## Does the Stratton formula survive when $c\,k_BT$ approaches 1?

**Question.** I have a low AlGaAs barrier between two doped electrodes. If I linearise the logarithm of the transmission about the emitter Fermi level, $\ln D=-b+c(E_x-E_F)$, the current is supposed to grow with temperature as

$$\frac{J(V,T)}{J(V,0)}=\frac{\pi c k_BT}{\sin(\pi c k_BT)} .$$

Where does this come from, what is $c$, and may I use the formula when $c\,k_BT$ is close to 1?

---

**Answer.** The formula follows from the linearised transmission whenever $0<c\,k_BT<1$. For a rectangular barrier there is a stricter condition, $c\,k_BT<1/2$, because beyond it the electrons passing over the top take control. Both statements are derived below.

### Premises and conventions

1. Electrons tunnel elastically along $x$ and keep their transverse wavevector. One isotropic effective mass $m$ holds in the electrodes and the barrier, so $E=E_x+E_\perp$ and the transmission $D$ depends on $E_x$ alone.
2. Each electrode is in equilibrium at temperature $T$. The bias $V>0$ puts the collector Fermi level $eV$ below the emitter's, with $e>0$. $J$ is the magnitude of the current density.
3. $E_F$ is measured from the emitter band edge. $E_F$, the barrier and its potential profile do not depend on $T$.
4. I write $\varepsilon=E_x-E_F$ and $\theta=c\,k_BT$.

### Step 1: sum over transverse states

With two spin states, the net current is

$$J=2e\int_{k_x>0}\frac{d^3k}{(2\pi)^3}\,v_x\,D(E_x)\,[f(E)-f(E+eV)],\qquad f(E)=\frac{1}{1+e^{(E-E_F)/k_BT}} .$$

Use $v_x\,dk_x=dE_x/\hbar$ and $d^2k_\perp/(2\pi)^2\to m\,dE_\perp/(2\pi\hbar^2)$. The transverse integral of a Fermi function is

$$S(\varepsilon)=\int_0^\infty\frac{dE_\perp}{1+e^{(\varepsilon+E_\perp)/k_BT}}=k_BT\ln\!\left(1+e^{-\varepsilon/k_BT}\right).$$

Therefore

$$J=A\int_{-E_F}^{\infty}D(\varepsilon)\,[S(\varepsilon)-S(\varepsilon+eV)]\,d\varepsilon,\qquad A=\frac{em}{2\pi^2\hbar^3}.$$

### Step 2: insert the linearised exponent

At fixed $V$, put $D=e^{-b+c\varepsilon}$ with $c>0$, and move the lower limit to $-\infty$. This gives

$$J=Ae^{-b}\int_{-\infty}^{\infty}e^{c\varepsilon}[S(\varepsilon)-S(\varepsilon+eV)]\,d\varepsilon .$$

The price of moving the limit can be bounded. The slope of $S$ is $-1/(1+e^{\varepsilon/k_BT})$, which lies between $-1$ and 0, so the bracket is at most $eV$. The added piece is then at most $Ae^{-b}\,eV\,e^{-cE_F}/c$. I take $cE_F\gg1$ at fixed $ceV$ as a further premise, which makes this piece small compared with the current found in Step 4.

Each part of the integral converges separately:

- For $\varepsilon\to-\infty$, $S$ grows like $-\varepsilon$ and $e^{c\varepsilon}$ suppresses it.
- For $\varepsilon\to+\infty$, $S\simeq k_BT\,e^{-\varepsilon/k_BT}$, so the integrand falls as $e^{-(1-\theta)\varepsilon/k_BT}$. This requires $\theta<1$.

Shifting the variable in the second part by $eV$ produces a factor $e^{-ceV}$:

$$J=Ae^{-b}\left(1-e^{-ceV}\right)I,\qquad I=\int_{-\infty}^{\infty}e^{c\varepsilon}S(\varepsilon)\,d\varepsilon .$$

Integrate by parts. The boundary terms vanish for $0<\theta<1$, and with $u=\varepsilon/k_BT$

$$I=\frac1c\int_{-\infty}^{\infty}\frac{e^{c\varepsilon}}{1+e^{\varepsilon/k_BT}}\,d\varepsilon=\frac{k_BT}{c}\,K(\theta),\qquad K(\theta)=\int_{-\infty}^{\infty}\frac{e^{\theta u}}{1+e^u}\,du .$$

### Step 3: the integral that produces the sine

Integrate $e^{\theta z}/(1+e^z)$ counterclockwise around the rectangle with corners $\pm L$ and $\pm L+2\pi i$. As $L\to\infty$ the left side vanishes like $e^{-\theta L}$ and the right side like $e^{-(1-\theta)L}$.

On the upper edge the denominator is unchanged and the numerator acquires $e^{2\pi i\theta}$. The one enclosed pole is at $z=i\pi$, where the residue is $e^{i\pi\theta}/e^{i\pi}=-e^{i\pi\theta}$. Hence

$$\left(1-e^{2\pi i\theta}\right)K=-2\pi i\,e^{i\pi\theta}
\quad\Longrightarrow\quad
K=\frac{2\pi i}{e^{i\pi\theta}-e^{-i\pi\theta}}=\frac{\pi}{\sin\pi\theta}.$$

### Step 4: the temperature ratio

Collecting factors,

$$J(V,T)=\frac{Ae^{-b}}{c^2}\left(1-e^{-ceV}\right)\frac{\pi\theta}{\sin\pi\theta}.$$

The last factor tends to 1 as $T\to0$, while $b$ and $c$ depend on $V$ but not on $T$. So

$$\boxed{\frac{J(V,T)}{J(V,0)}=\frac{\pi c k_BT}{\sin(\pi c k_BT)},\qquad 0<c\,k_BT<1}$$

for the linearised transmission. Euler's product for the sine gives

$$\frac{\pi\theta}{\sin\pi\theta}=\prod_{n=1}^{\infty}\frac{1}{1-\theta^2/n^2}=1+\theta^2\sum_{n=1}^\infty\frac1{n^2}+\dots=1+\frac{(\pi c k_BT)^2}{6}+\dots$$

Every factor expands with positive coefficients, so the quadratic form lies below the full ratio. Near the other end, $\sin\pi\theta=\sin\pi(1-\theta)$ makes the ratio diverge as $1/(1-\theta)$. The divergence comes from the upper tail in Step 2, whose decay length in energy is $k_BT/(1-\theta)$. As $\theta\to1$ the integral therefore draws on energies ever farther above $E_F$, which is where the linearisation has to be examined.

### Step 5: what $c$ is

Let the barrier have thickness $d$ and, at zero bias, height $\phi$ above the emitter Fermi level. For a uniform field and $0\le eV<\phi$, take the WKB exponent with unit prefactor:

$$\ln D=-\frac{2}{\hbar}\int_0^d\sqrt{2m\left(\phi-\frac{eVx}{d}-\varepsilon\right)}\,dx .$$

Its derivative at $\varepsilon=0$ is

$$c=\frac{\sqrt{2m}}{\hbar}\int_0^d\frac{dx}{\sqrt{\phi-eVx/d}}=\frac{2d\sqrt{2m}}{\hbar\left(\sqrt{\phi}+\sqrt{\phi-eV}\right)} .$$

As $V\to0$ the barrier is rectangular, and

$$c=\frac d\hbar\sqrt{\frac{2m}{\phi}},\qquad b=\frac{2d}{\hbar}\sqrt{2m\phi}=2c\phi .$$

### Step 6: how far the rectangular barrier follows the formula

Take low bias. Then $S(\varepsilon)-S(\varepsilon+eV)\to eV/(1+e^{\varepsilon/k_BT})$, and the conductance per area is

$$G(T)=eA\int_{-E_F}^{\infty}\frac{D(\varepsilon)}{1+e^{\varepsilon/k_BT}}\,d\varepsilon .$$

Now keep the whole square root instead of its tangent. As a model, let $D=e^{-b\sqrt{1-\varepsilon/\phi}}$ below the top and $D=1$ above it. With $\lambda=\phi/k_BT$ we have $b=2\theta\lambda$, and below the top

$$e^{b}D=\exp\!\left[\frac{2\theta u}{1+\sqrt{1-u/\lambda}}\right].$$

**Case $\theta<1/2$.** Hold $\theta$ fixed and let $\lambda$ and $E_F/k_BT$ go to infinity.

- At each fixed $u$, $e^bD\to e^{\theta u}$, which is the linearised form.
- For $u\ge0$, $e^bD\le e^{2\theta u}$. This also holds above the top, where $e^bD=e^{2\theta\lambda}$ and $u\ge\lambda$. The bound is integrable against the Fermi function because $2\theta<1$.
- For $u<0$ and $\lambda\ge1$, $e^bD\le\exp[-2\theta|u|/(1+\sqrt{1+|u|})]$, which is integrable too.

By dominated convergence, $e^b\int D\,du/(1+e^u)\to\pi/\sin\pi\theta$. The same bounds apply to the zero-temperature reference, where the Fermi function is replaced by a step, and give $e^b\int_{u<0}D\,du\to1/\theta$. The quotient is $G(T)/G(0)\to\pi\theta/\sin\pi\theta$, so the Stratton ratio is the limit for this barrier.

**Case $\theta>1/2$.** Compare the over-barrier part of the integral with the entire linearised integral:

$$\rho=\frac{\int_\phi^\infty d\varepsilon/(1+e^{\varepsilon/k_BT})}{e^{-b}\,\pi k_BT/\sin\pi\theta}
=\frac{\sin\pi\theta}{\pi}\,e^{2\theta\lambda}\ln\!\left(1+e^{-\lambda}\right)\simeq\frac{\sin\pi\theta}{\pi}\,e^{(2\theta-1)\lambda}.$$

The last form holds for $\lambda\gg1$. At fixed $\theta$ between $1/2$ and 1, $\rho$ grows exponentially with $\lambda$, and the linearised formula misses the dominant current. The condition $\theta<1$ makes the linearised integral converge; it does not ensure that this integral represents the rectangular barrier.

### Numerical illustration: a low AlGaAs-type barrier

Consider a model barrier with assumed parameters: effective mass 0.067 electron masses throughout, thickness $d=$ 20 nm, height $\phi=$ 0.15 eV above the Fermi level, and $E_F=$ 50 meV. At low bias these give

- $c=$ 68.5 eV$^{-1}$ and $b=$ 20.5;
- $e^{-cE_F}=$ 0.033, the low-bias bound from Step 2 on the added piece relative to the zero-temperature current;
- $\theta=1/2$ at 84.7 K and $\theta=1$ at 169 K.

The last column evaluates $G(T)/G(0)$ numerically with the full square-root exponent, the band edge at $-E_F$, and $D=1$ above the top.

| $T$ (K) | $\theta=c\,k_BT$ | $1+(\pi\theta)^2/6$ | $\pi\theta/\sin\pi\theta$ | Full model barrier |
|---|---|---|---|---|
| 30 | 0.177 | 1.05 | 1.05 | 1.05 |
| 77 | 0.454 | 1.34 | 1.44 | 1.55 |
| 150 | 0.885 | 2.29 | 7.88 | 7230 |

At 30 K the Stratton ratio and the full model agree to better than one percent. At 77 K, just below $\theta=1/2$, the full model is 7.3 percent higher. At 150 K, where $\theta$ approaches 1, the Stratton formula predicts growth by a factor of 7.88, whereas the full model gives 7230. The over-barrier part alone is then $\rho=$ 857 times the entire linearised integral.

Step 6 is illustrated by plotting $G(T)/G(0)$ at low bias against temperature, on a logarithmic vertical scale, with the effective mass fixed at 0.067 electron masses, $d=$ 20 nm, $\phi=$ 0.15 eV and $E_F=$ 50 meV. The full model follows the Stratton ratio at low temperature, separates from it near $\theta=1/2$ (vertical line), and then rises far above it.

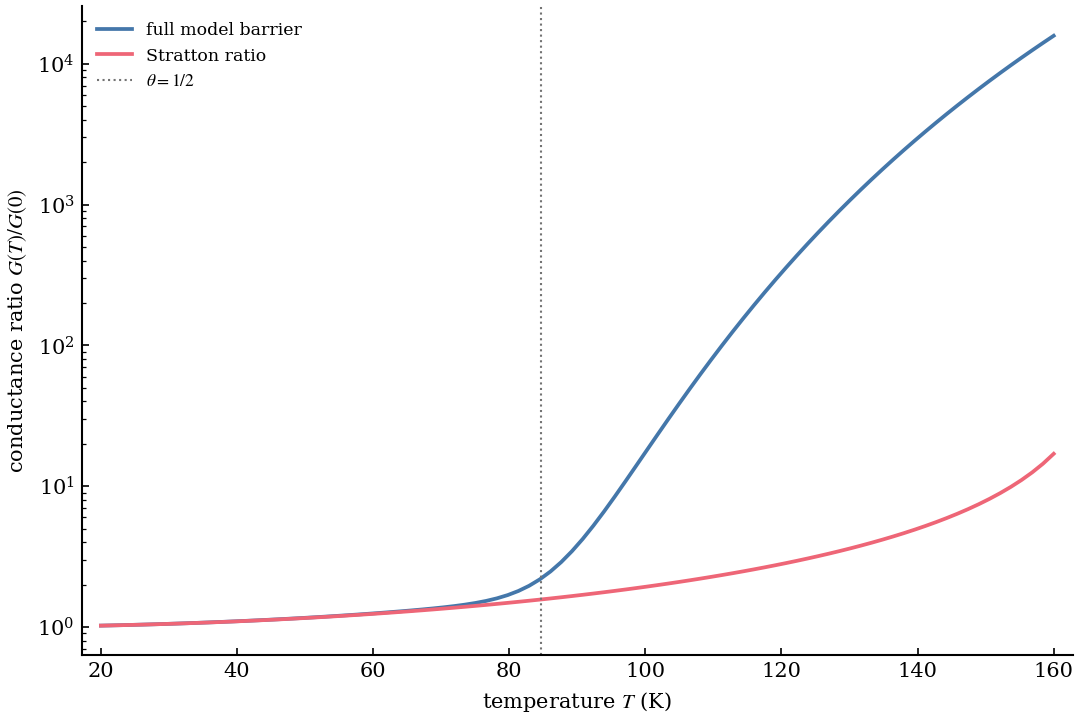

So for this barrier the formula describes the current in the first row, while in the last row electrons passing over the top carry most of it.